# The Tamm–Dancoff assumption in the Casida equation with a head-only long-range kernel

The Tamm–Dancoff approximation (TDA) removes the coupling between excitations and de-excitations from the Casida equation. For the long-range-corrected (LRC) kernel, restoring this coupling increases the exciton binding energy. In the model that stands in for zincblende GaN below, the first correction is larger than the TDA binding energy itself.

## Premises and conventions

- Formulas are in Hartree atomic units. The crystal has volume $V$, is at zero temperature, and has spin-degenerate bands and time-reversal symmetry. We treat singlet excitations.
- The index $k$ labels a transition from valence band $v$ to conduction band $c$ at wave vector $\mathbf k$. Its energy is $E_k=e_c-e_v$, and the lowest such energy is the gap $E_g>0$.
- The kernel is static and consists of its head, the $\mathbf G=\mathbf G'=0$ element $f_{xc}=-\alpha/q^2$, with $\alpha>0$ and $q\to0$.
- Local fields are omitted. The Hartree head is left out of the coupling, because the macroscopic dielectric function is defined by the response to the total macroscopic field.

First-order $\mathbf k\cdot\mathbf p$ theory gives the transition density in terms of the velocity matrix element $\mathbf v_{cv}$:

$$\langle c,\mathbf k+\mathbf q|e^{i\mathbf q\cdot\mathbf r}|v,\mathbf k\rangle\to q\,d_k,\qquad d_k=\frac{\hat{\mathbf q}\cdot\mathbf v_{cv}}{E_k}.$$

The two factors of $q$ from the transition densities cancel the $1/q^2$ of the kernel. With a factor 2 for spin, the coupling is finite and of rank one:

$$K_{kk'}=-\frac{2\alpha}{V}\,d_k d_{k'}^*.$$

## Where the assumption enters

Time reversal pairs each excitation (amplitude $X_k$) with a de-excitation (amplitude $Y_k$), with phases chosen so that the same $K$ appears in all four blocks. With $E=\mathrm{diag}(E_k)$, the Casida equation is

$$\begin{pmatrix}E+K&K\\K&E+K\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\-Y\end{pmatrix}.$$

Its two rows read

$$(E_k-\omega)X_k=(E_k+\omega)Y_k=\frac{2\alpha}{V}\,d_k\,\sigma,\qquad \sigma=\sum_{k'}d_{k'}^*(X_{k'}+Y_{k'}).$$

For $0\le\omega<E_g$, a nonzero solution needs $\sigma\ne0$. Solving for $X_k$ and $Y_k$, inserting them into $\sigma$ and dividing by $\sigma$ gives

$$1=\alpha\,[S(\omega)+S(-\omega)],\qquad S(\omega)=\frac2V\sum_k\frac{|d_k|^2}{E_k-\omega}.\tag{1}$$

Write $P(\omega)=S(\omega)+S(-\omega)$. The independent-particle response is $\chi_0=-q^2P$, and the Dyson equation $\chi=\chi_0+\chi_0f_{xc}\chi$ gives the macroscopic dielectric function

$$\varepsilon_M(\omega)=1-\frac{4\pi}{q^2}\chi=1+\frac{4\pi P(\omega)}{1-\alpha P(\omega)}.$$

Equation (1) is therefore the condition for the Dyson pole.

**The TDA sets the two off-diagonal blocks to zero.** The equation for $X$ then no longer contains $Y$, and the antiresonant term $S(-\omega)$ disappears from (1):

$$1=\alpha S(\omega_T).\tag{2}$$

Each term of $S$ increases with $\omega$ below the gap, so (2) has at most one root there. The same holds for (1) on $0\le\omega<E_g$, because each term of $P$ is proportional to $2E_k/(E_k^2-\omega^2)$.

Suppose that (2) has a root $0<\omega_T<E_g$ and that the static response is stable, $\alpha P(0)<1$. Since $\alpha P(\omega_T)=1+\alpha S(-\omega_T)>1$, equation (1) has a root between 0 and $\omega_T$. The full binding energy $E_b=E_g-\omega$ thus exceeds the TDA value $E_T=E_g-\omega_T$.

## The first correction

Multiply the antiresonant term by a parameter $\eta$, which is 0 in the TDA and 1 in the full equation:

$$1=\alpha\,[S(\omega)+\eta S(-\omega)].$$

Insert $\omega=\omega_T-\eta\Delta_1+O(\eta^2)$. The terms linear in $\eta$ give $-\Delta_1S'(\omega_T)+S(-\omega_T)=0$, so the first-order gain in binding energy is

$$\Delta_1=\frac{S(-\omega_T)}{S'(\omega_T)}=\sum_k|X_k|^2\,\frac{(E_k-\omega_T)^2}{E_k+\omega_T}.\tag{3}$$

The second form uses the normalised TDA amplitudes,

$$|X_k|^2=\frac{2}{V}\,\frac{|d_k|^2}{(E_k-\omega_T)^2\,S'(\omega_T)}.$$

The quantity averaged in (3) increases with $E_k$. Replacing $E_k$ by $E_g$ gives a lower bound:

$$\frac{\Delta_1}{E_T}\ge\frac{E_T}{2E_g-E_T}.\tag{4}$$

Equality holds for flat bands, where all transitions lie at $E_g$. Because (4) is a lower bound, a small ratio $E_T/E_g$ does not establish that the correction is small. Its size depends on how the transitions spread above the gap.

## Evaluation for parabolic bands

Take one isotropic pair of bands with reduced mass $\mu$, so that $E_k=E_g+|\mathbf k|^2/2\mu$. Let $|\hat{\mathbf q}\cdot\mathbf v_{cv}|=v_0$ be constant, and extend the integral over all $\mathbf k$. With $x=(E_k-E_g)/E_g$,

$$S(\omega)=\frac{v_0^2}{2\pi^2}\left(\frac{2\mu}{E_g}\right)^{3/2}\int_0^\infty\frac{\sqrt x\,dx}{(1+x)^2\,(1+x-\omega/E_g)}.$$

The integral follows from

$$\int_0^\infty\frac{\sqrt x\,dx}{(x+a)(x+b)}=\frac{\pi}{\sqrt a+\sqrt b}$$

by applying $-\partial/\partial a$ and setting $a=1$, $b=1-\omega/E_g$. The result is

$$S(\omega)=\frac{C}{\left(1+\sqrt{1-\omega/E_g}\right)^2},\qquad C=\frac{v_0^2}{4\pi}\left(\frac{2\mu}{E_g}\right)^{3/2}.$$

Define the dimensionless coupling $\lambda=\alpha C$ and $s=\sqrt{E_b/E_g}$. Equation (1) becomes

$$\frac1\lambda=\frac1{(1+s)^2}+\frac1{\left(1+\sqrt{2-s^2}\right)^2}.\tag{5}$$

The TDA keeps the first term on the right and gives $s_T=\sqrt{E_T/E_g}=\sqrt\lambda-1$, so it binds for $\lambda>1$. Setting $s=0$ in (5) gives the lower threshold $\lambda_c=(2+\sqrt2)/4$, or 0.854. Setting $s=1$ gives the stability limit $\lambda=2$. For $\lambda_c<\lambda<1$ the full equation has a bound exciton and the TDA has none.

With $S'(\omega_T)=C/[E_g\,s_T(1+s_T)^3]$, the correction (3) is

$$\frac{\Delta_1}{E_T}=\frac{(1+s_T)^3}{s_T\left(1+\sqrt{2-s_T^2}\right)^2}.\tag{6}$$

For $s_T\to0$ this ratio diverges as $(3-2\sqrt2)\sqrt{E_g/E_T}$. In this limit, weaker binding makes the relative correction larger.

To go beyond first order in closed form, freeze the antiresonant term at its band-edge value $S(-E_g)=(3-2\sqrt2)\,C$. Equation (5) then has the TDA form with an enhanced coupling:

$$\lambda_{\rm eff}=\frac{\lambda}{1-(3-2\sqrt2)\lambda},\qquad E_b^{\rm fr}=E_g\left(\sqrt{\lambda_{\rm eff}}-1\right)^2.\tag{7}$$

Since $S(-\omega)>S(-E_g)$ for $\omega<E_g$, freezing underestimates the right side of (1), and $E_b^{\rm fr}$ is a lower bound on $E_b$. Equation (7) also explains the divergence of (6): the enhancement of the coupling stays finite as $\lambda\to1$, while $E_T$ goes to zero.

## Size in a model for zincblende GaN

We represent zincblende GaN by the parabolic model with an assumed gap of 3.3 eV and an assumed TDA binding energy of 25 meV. The results are the model's and are not measured properties of GaN. The two inputs fix $s_T$ = 0.0870 and $\lambda$ = 1.18, which lies below the stability limit. No separate values of $\mu$, $v_0$ or $\alpha$ are needed, because they enter (5) through $\lambda$.

| Treatment at the same $\alpha$ | Binding energy (meV) | Ratio to TDA |
|---|---|---|
| TDA, Eq. (2) | 25 | 1 |
| TDA plus first correction, Eq. (6) | 88.4 | 3.54 |
| Frozen antiresonant term, Eq. (7) | 156 | 6.24 |
| Full equation, Eq. (5) | 159 | 6.37 |

The first correction is $\Delta_1$ = 63.4 meV, or 2.54 times the TDA binding energy, whereas the flat-band bound (4) is 0.095 meV. The first order supplies 47% of the full shift. The frozen form (7) falls short of the full binding energy by 2.0%.

To measure the dependence on high-energy transitions, impose an assumed cutoff at $x=(E_k-E_g)/E_g$ = 1 and readjust $\alpha$ to keep $E_T$ fixed. Numerical integration of (3) then gives $\Delta_1$ = 27.5 meV. The cutoff reduces the correction, but it still exceeds $E_T$.

## Consequence for fitting the kernel

Let $\alpha_T$ and $\alpha_{\rm full}$ be the strengths that place the exciton at the same frequency $\omega$ in (2) and in (1). Dividing the two equations gives

$$\frac{\alpha_T}{\alpha_{\rm full}}=1+\frac{S(-\omega)}{S(\omega)}.$$

For a binding energy of 25 meV in the model without cutoff, this ratio is 1.20. The full equation then needs $\lambda$ = 0.982, which is below the TDA threshold of 1. A strength fitted with the full equation therefore gives no bound exciton in the TDA, and a strength fitted in the TDA gives 6.37 times the intended binding energy in the full equation.

Fitting the kernel amounts to finding where a curve of binding energy against $\lambda$ crosses the intended 25 meV, as plotted for the four treatments at $E_g$ = 3.3 eV, with zero standing for no bound exciton. The full curve, closely followed by the frozen form, starts at $\lambda_c$ = 0.854 and crosses at 0.982, whereas the TDA curve starts at 1 and crosses only at 1.18. At that coupling the full binding energy has already reached 159 meV, and the first correction recovers less than half of the difference.

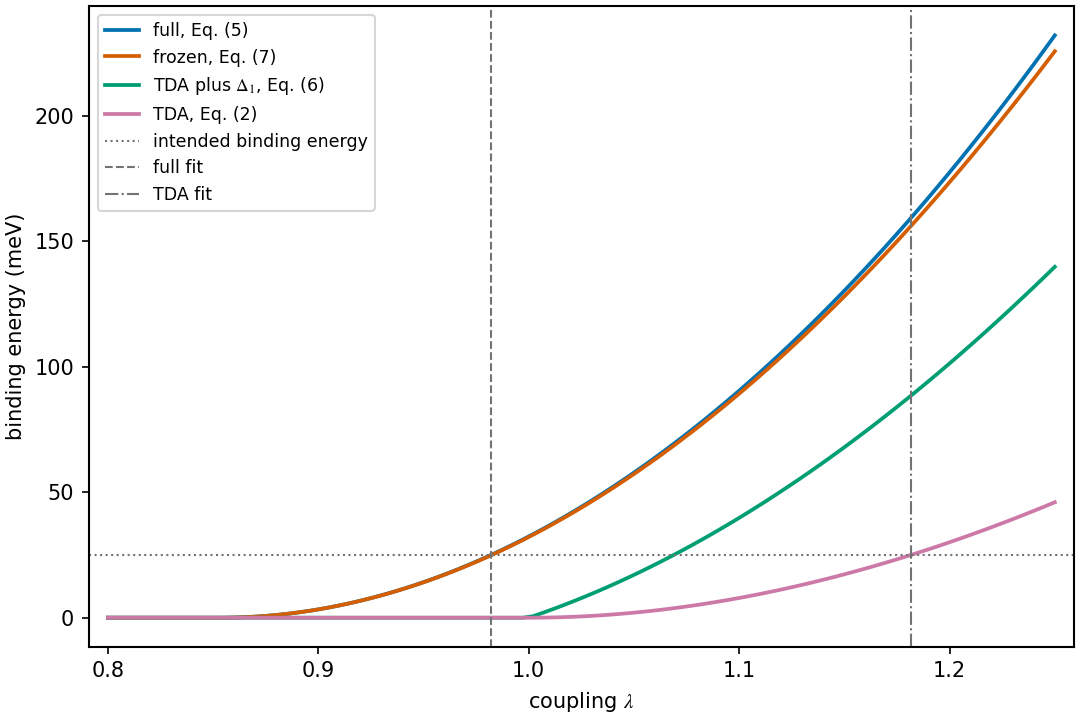

